# Discrete time crystal: spectral pairing and emergent Ising symmetry

## Model and conventions

A closed chain of $N$ spins-1/2, with Pauli operators $X_j, Y_j, Z_j$, is driven with period $T$ and angular frequency $\omega=2\pi/T$. Each period consists of an instantaneous rotation about $x$ by the angle $\pi(1-\epsilon)$, followed by evolution under Ising couplings and longitudinal fields:

$$U=e^{-i(H_{zz}+H_z)T/\hbar}\,e^{-i\frac{\pi}{2}(1-\epsilon)S},\qquad S=\sum_j X_j,$$

$$H_{zz}=-\sum_{i<j}J_{ij}Z_iZ_j,\qquad H_z=\sum_j h_jZ_j .$$

The pulse error satisfies $0\le\epsilon<1$, and $J_{ij}$ and $h_j$ are energies. The Ising operator $P=\prod_jX_j$ flips every spin and obeys $P^2=1$. It commutes with $X_j$ and $Z_iZ_j$, which we call even, and anticommutes with $Y_j$ and $Z_j$, which we call odd.

We use the dimensionless quantities

$$A=\frac{H_{zz}T}{\hbar},\qquad B=\frac{H_zT}{\hbar},\qquad b_j=\frac{h_jT}{\hbar},\qquad \theta=\frac{\pi\epsilon}{2}.$$

Since $e^{-i\pi X_j/2}=-iX_j$, the pulse equals $(-i)^NPe^{i\theta S}$. The global phase drops out of expectation values, so we work with

$$W=i^NU=e^{-iA}e^{-iB}Pe^{i\theta S}.\tag{1}$$

An eigenvalue $e^{-i\mathcal ET/\hbar}$ of $W$ defines a quasienergy $\mathcal E$ modulo $2\pi\hbar/T$. The chain starts in $|{\Uparrow}\rangle$, the state with all $Z_j=+1$. The signal after $n$ periods is

$$\mu(n)=\langle{\Uparrow}|W^{-n}MW^n|{\Uparrow}\rangle,\qquad M=\frac1N\sum_jZ_j .$$

The symbol $\|\cdot\|$ denotes the operator norm, so $\|M\|=1$.

## Problem 1. Free spins

Set $J_{ij}=h_j=0$. Find $\mu(n)$ and the frequencies it contains.

**Solution.** Each spin starts along $z$ and turns about $x$ by $\pi(1-\epsilon)$ per period. Therefore

$$\mu(n)=\cos[\pi(1-\epsilon)n]=(-1)^n\cos(\pi\epsilon n).\tag{2}$$

With $t=nT$, the first cosine is a sum of two exponentials with frequencies $\pm(\omega/2)(1-\epsilon)$. Samples taken at multiples of $T$ fix a frequency modulo $\omega$, so the negative one is equivalent to $(\omega/2)(1+\epsilon)$. In the window from $0$ to $\omega$ the signal has two lines,

$$\Omega_\pm=\frac{\omega}{2}(1\pm\epsilon).$$

Their distance from $\omega/2$ is linear in the pulse error. The envelope $\cos(\pi\epsilon n)$ first changes sign at $n=1/(2\epsilon)$.

## Problem 2. Spectral pairing for a perfect pulse

Set $\epsilon=0$ and allow arbitrary $J_{ij}$ and $h_j$. Find all eigenstates and quasienergies of $W$.

**Solution.** Let $|s\rangle$ be a configuration with definite values of all $Z_j$, and let $|\bar s\rangle=P|s\rangle$. Both $A$ and $B$ are diagonal in this basis. Their eigenvalues obey $A_{\bar s}=A_s$ and $B_{\bar s}=-B_s$, because $A$ is even and $B$ is odd. Equation (1) gives

$$W|s\rangle=e^{-iA_s+iB_s}|\bar s\rangle,\qquad W|\bar s\rangle=e^{-iA_s-iB_s}|s\rangle .$$

The space thus splits into $2^{N-1}$ blocks of dimension two. Substitution shows that each block is diagonalised by

$$|s,\pm\rangle=\frac{e^{-iB_s/2}|s\rangle\pm e^{iB_s/2}|\bar s\rangle}{\sqrt2},\qquad W|s,\pm\rangle=\pm e^{-iA_s}|s,\pm\rangle.\tag{3}$$

These are cat states: superpositions of two configurations that differ at every spin. Their quasienergies are

$$\mathcal E_{s,+}=\frac{\hbar A_s}{T},\qquad \mathcal E_{s,-}=\frac{\hbar A_s}{T}+\frac{\pi\hbar}{T}.$$

Every pair is split by exactly $\pi\hbar/T$, whatever the couplings and fields. The initial state is an equal-weight superposition of the two members of one pair. Their relative sign reverses in each period, and $\mu(n)=(-1)^n$.

## Problem 3. The emergent Ising symmetry

Now allow $\epsilon>0$, with $N$ finite and

$$\kappa=\|A\|+N\theta<1 .$$

The fields remain arbitrary. Show that a unitary $V$ and a Hermitian $D$ exist such that

$$W=V\,P\,e^{-iDT/\hbar}\,V^{-1},\qquad [D,P]=0.\tag{4}$$

**Solution.**

*Step 1: absorb the fields.* Since $B$ is odd, $e^{-iB}P=e^{-iB/2}Pe^{iB/2}$. Inserting this in (1) gives

$$W=e^{-iB/2}\,W'\,e^{iB/2},\qquad W'=Pe^{-iA}e^{i\theta S_B},\tag{5}$$

with the rotated pulse operator

$$S_B=e^{iB/2}Se^{-iB/2}=\sum_j\left(X_j\cos b_j-Y_j\sin b_j\right).$$

Its norm is $N$. A Hermitian $C$ obeys $\|e^{-iC}-1\|\le\|C\|$, so $\|W'-P\|\le\kappa$.

*Step 2: take the logarithm of two periods.* In

$$W'^2=e^{-iA}\,e^{i\theta PS_BP}\,e^{-iA}\,e^{i\theta S_B}$$

the norms of the four generators add up to $2\kappa$. Switch the factors on one after another. While a factor $e^{-iuC}$ grows from $u=0$ to $u=1$, each eigenphase moves at a rate whose magnitude is that of an expectation value of $C$, hence at most $\|C\|$. The eigenphases of $W'^2$ therefore lie between $-2\kappa$ and $2\kappa$, inside the interval $(-\pi,\pi)$. The principal logarithm defines a Hermitian $K$ with

$$W'^2=e^{-2iK},\qquad \|K\|\le\kappa .$$

As a function of $W'^2$, the operator $K$ commutes with $W'$.

*Step 3: extract an Ising operator.* Define $\tilde P=W'e^{iK}$. It is unitary, commutes with $K$, and satisfies $\tilde P^2=W'^2e^{2iK}=1$, so it is also Hermitian. Its distance from $P$ obeys

$$\|\tilde P-P\|\le\|\tilde P-W'\|+\|W'-P\|\le2\kappa<2 .$$

*Step 4: rotate $P$ into $\tilde P$.* The last inequality makes

$$Q=1+\tilde PP=2+(\tilde P-P)P$$

invertible. Multiplying out gives $QP=\tilde PQ$, and together with its adjoint this shows that $Q^\dagger Q$ commutes with $P$. Hence the unitary operator $V'=Q(Q^\dagger Q)^{-1/2}$ satisfies $V'PV'^{-1}=\tilde P$. Set

$$V=e^{-iB/2}V',\qquad D=\frac{\hbar}{T}\,V'^{-1}KV'.\tag{6}$$

From $[K,\tilde P]=0$ follows $[D,P]=0$, and $W'=\tilde Pe^{-iK}$ becomes (4).

The drive therefore conserves $VPV^{-1}$, an operator that squares to one. This is the emergent Ising symmetry: it is built from the drive parameters and exists even when the fields make $[W,P]\ne0$. If all $h_j$ vanish, $\tilde P$ commutes with $P$. Two commuting operators with eigenvalues $\pm1$ and a distance below 2 are equal, so in that case $V=1$.

## Problem 4. The effective Hamiltonian to first order

Find $D$ and $V$ to first order in $\kappa$, at fixed $N$ and fixed $b_j$.

**Solution.** Combine the two exponentials in (5) and sort the exponent by parity:

$$W'=Pe^{-i(K_e+K_o)}+O(\kappa^2),$$

$$K_e=A-\theta\sum_jX_j\cos b_j,\qquad K_o=\theta\sum_jY_j\sin b_j .$$

Conjugation with $P$ reverses the sign of $K_o$, so the odd part cancels over two periods:

$$W'^2=e^{-i(K_e-K_o)}e^{-i(K_e+K_o)}+O(\kappa^2)=e^{-2iK_e}+O(\kappa^2).$$

To first order, then, $K=K_e$ and $\tilde P=P(1-iK_o)$. It follows that $Q=2+iK_o$ and $V'=1+iK_o/2$ to the same order. Equation (6) gives $V=e^{-iB/2}e^{iK_o/2}+O(\kappa^2)$ and $D=D_1+O(\hbar\kappa^2/T)$, where

$$D_1=-\sum_{i<j}J_{ij}Z_iZ_j-\sum_jg_jX_j,\qquad g_j=\frac{\pi\hbar\epsilon}{2T}\cos b_j.\tag{7}$$

This is a transverse-field Ising Hamiltonian. The pulse error supplies the transverse field. The longitudinal fields rescale it and enter $V$, but they leave no odd term in $D$.

## Problem 5. From a doublet of $D$ to the response

Let $|+\rangle$ and $|-\rangle$ be eigenstates of $D$ with $P=\pm1$ and energies $E_\pm$. Write $\Delta=E_--E_+$, and choose their relative phase so that $m=\langle+|M|-\rangle\ge0$. Find the signal carried by this doublet, and bound its difference from $\mu(n)$ for all $n$.

**Solution.** Since $M$ is odd, its diagonal elements in the doublet vanish. The combinations

$$|R\rangle=\frac{|+\rangle+|-\rangle}{\sqrt2},\qquad |L\rangle=\frac{|+\rangle-|-\rangle}{\sqrt2}$$

have magnetisations $+m$ and $-m$ and are exchanged by $P$. For $m>0$ they are the symmetry-broken states of $D$, and they are stationary under $D$ when $\Delta=0$.

With $W_0=Pe^{-iDT/\hbar}$,

$$W_0^n|R\rangle=\frac{e^{-iE_+nT/\hbar}|+\rangle+(-1)^ne^{-iE_-nT/\hbar}|-\rangle}{\sqrt2}.$$

The expectation value of $M$ in this state is $(-1)^nm\cos(n\Delta T/\hbar)$. The two quasienergies differ by $\pi\hbar/T+\Delta$, and the lines of the doublet lie at

$$\Omega_\pm=\frac{\omega}{2}\pm\frac{\Delta}{\hbar}.\tag{8}$$

By (4), the signal of the chain is

$$\mu(n)=\langle\chi|W_0^{-n}\,V^{-1}MV\,W_0^n|\chi\rangle,\qquad |\chi\rangle=V^{-1}|{\Uparrow}\rangle .$$

Replacing $V^{-1}MV$ by $M$ changes it by at most $\eta=\|V^{-1}MV-M\|$. Next replace $|\chi\rangle$ by $|R\rangle$, and let $F=|\langle R|\chi\rangle|^2$. The difference of the projectors on these two states has the eigenvalues $\pm\sqrt{1-F}$ in the plane they span. Since $\|M\|=1$, the second replacement changes the signal by at most $2\sqrt{1-F}$. For every $n$,

$$\left|(-1)^n\mu(n)-m\cos\frac{n\Delta T}{\hbar}\right|\le r,\qquad r=\eta+2\sqrt{1-F}.\tag{9}$$

If $r<m$, the signal keeps the sign $(-1)^n$ for all $n$ below

$$n_*=\frac{\hbar}{|\Delta|T}\arccos\frac rm.\tag{10}$$

For a single uncoupled spin, (7) gives $\Delta=2g$ to first order in $\epsilon$. Its lines lie at $(\omega/2)(1\pm\epsilon\cos b)$, which reproduces Problem 1 at $b=0$.

## Problem 6. Couplings lock the response

Let $N\ge2$ and all $J_{ij}>0$. (a) Show that the lowest doublet of $D$ has $\Delta=O(\epsilon^N)$. (b) Find the leading term of the splitting of $D_1$ for uniform parameters $J_{ij}=J$ and $g_j=g$.

**Solution.** (a) At $\epsilon=0$ the construction of Problem 3 gives $V'=1$ and $D=H_{zz}$. The two lowest states are $|{\Uparrow}\rangle$ and $|{\Downarrow}\rangle=P|{\Uparrow}\rangle$, separated from the rest by a gap.

Call a power series in $\theta$ graded if its $\theta^k$ coefficient flips at most $k$ spins. The series of $e^{i\theta S_B}$ is graded. The property survives sums, products and conjugation with $P$. It also survives analytic functions, because a resolvent expands into products of the coefficients and diagonal factors. Thus $W'^2$, $K$, $\tilde PP$, $V'$ and $D$ are all graded.

In degenerate perturbation theory, $[D,P]=0$ gives the two polarised states equal diagonal shifts and a real off-diagonal element $\tau$. Connecting them takes $N$ flips, so $\tau=O(\theta^N)$ and

$$\Delta=-2\tau=O(\epsilon^N).$$

The doublet states and $V'$ change by $O(\epsilon)$, so $m\to1$ and $r=O(\epsilon)$ as $\epsilon\to0$. The broken symmetry of $D$ therefore locks the lines (8) to $\omega/2$ through order $\epsilon^{N-1}$, whereas free spins leave $\omega/2$ at first order.

(b) Let $|k\rangle$ be the normalised permutation-symmetric state with $k$ spins down. Then

$$\sum_jZ_j|k\rangle=(N-2k)|k\rangle,\qquad \langle k+1|S|k\rangle=\sqrt{(k+1)(N-k)},\qquad P|k\rangle=|N-k\rangle .$$

The state $|k\rangle$ has $k(N-k)$ antiparallel pairs, so its Ising energy lies $2Jk(N-k)$ above that of the polarised states. At order $N$ a single path leads from $k=0$ to $k=N$:

$$\tau=\frac{\prod_{k=0}^{N-1}\left[-g\sqrt{(k+1)(N-k)}\right]}{\prod_{k=1}^{N-1}\left[-2Jk(N-k)\right]}=-\frac{g^N\,N!}{(2J)^{N-1}\,[(N-1)!]^2}.$$

To leading order in $g/J$ at fixed $N$, the splitting of $D_1$ is

$$\Delta_1=\frac{2Ng}{(N-1)!}\left(\frac{g}{2J}\right)^{N-1}.\tag{11}$$

## Problem 7. A trapped Yb⁺ ion chain

Model a chain of 8 Yb⁺ ions by keeping two internal levels of each ion as its spin. Assume instantaneous pulses, no decoherence, the same coupling between all pairs and the same field on every ion. The assumed parameters of this model are:

- period $T$ = 20 µs;
- coupling $J/(2\pi\hbar)$ = 200 Hz;
- longitudinal field $h_j/(2\pi\hbar)$ = 2000 Hz;
- pulse error $\epsilon$ = 0.02.

Find the line positions with and without the coupling, and the number of periods for which (9) guarantees an alternating signal.

**Solution.** The dimensionless parameters are $JT/\hbar$ = 0.0251, $b$ = 0.251 and $\theta$ = 0.0314. With $\|A\|=N(N-1)JT/(2\hbar)$ we obtain $\kappa$ = 0.955. This is below 1, so the form (4) holds.

*Without coupling.* Half the drive frequency is 25 kHz. Free spins show lines 500 Hz above and below it, and their envelope first changes sign after 25 periods. With the field included, the first-order offset is 484 Hz.

*With coupling.* Equation (7) gives $g/(2\pi\hbar)$ = 242 Hz. The leading-order formula (11) then gives $\Delta_1/(2\pi\hbar)$ = 0.0229 Hz.

The operators of Problem 3 are permutation symmetric here, so the evolution stays among the $N+1$ states $|k\rangle$, and the norm in $\eta$ can be taken in that subspace. Evaluating (6) there without expansion, and taking the two lowest eigenstates of $D$, gives:

| Quantity | Value in the model |
|---|---|
| Line offset $\Delta/(2\pi\hbar)$ | 0.0210 Hz |
| Doublet magnetisation $m$ | 0.985 |
| Overlap $F$ | 0.946 |
| Change of the observable $\eta$ | 0.00788 |
| Bound $r$ | 0.473 |

Repeated application of $W$ gives the staggered signal $(-1)^n\mu(n)$ of the chain, shown beside the free-spin result (2):

| $n$ | Free spins | Coupled chain |
|---|---|---|
| 10 | 0.809 | 0.943 |
| 20 | 0.309 | 0.990 |
| 50 | -1.000 | 0.963 |
| 100 | 1.000 | 0.947 |

The finite chain retains a slow beat because $\Delta\ne0$. At $n$ = 1000000 its staggered signal is -0.817, and the doublet term $m\cos(n\Delta T/\hbar)$ is -0.863. Both are negative, and they differ by less than $r$, as (9) requires.

The plot below shows the offset of the lines from half the drive frequency against the pulse error, on logarithmic axes and within the range $\kappa<1$, for $N$ = 8 and the period, coupling and field given above. The free-spin offset is linear in $\epsilon$. The offset of the coupled chain, which sets the slow beat, lies several orders of magnitude lower and stays close to the $\epsilon^N$ law of the leading-order formula (11).

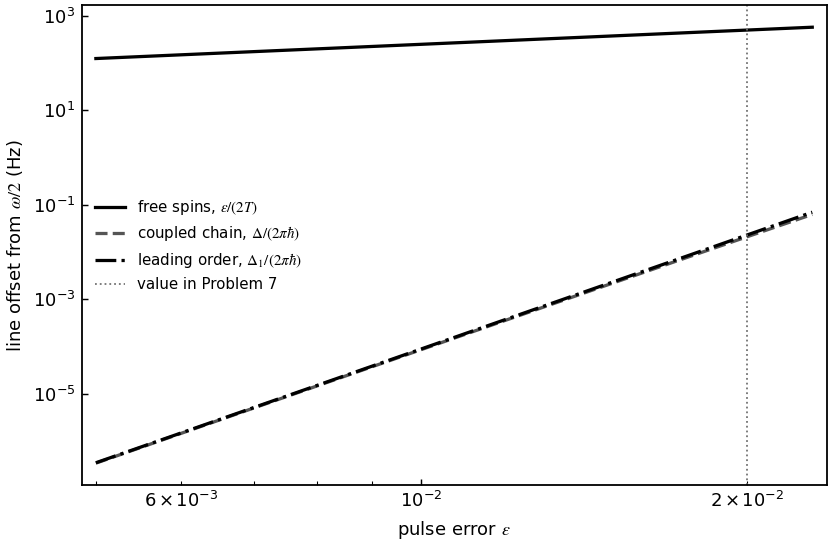

In this model the coupling and the emergent symmetry reduce the offset of the doublet lines from half the drive frequency to a fraction 4.2 × 10⁻⁵ of the free-spin offset. Since $r<m$, equation (10) guarantees a period-doubled sign pattern up to $n_*$ = 4.1 × 10⁵ periods, which corresponds to 8.1 s.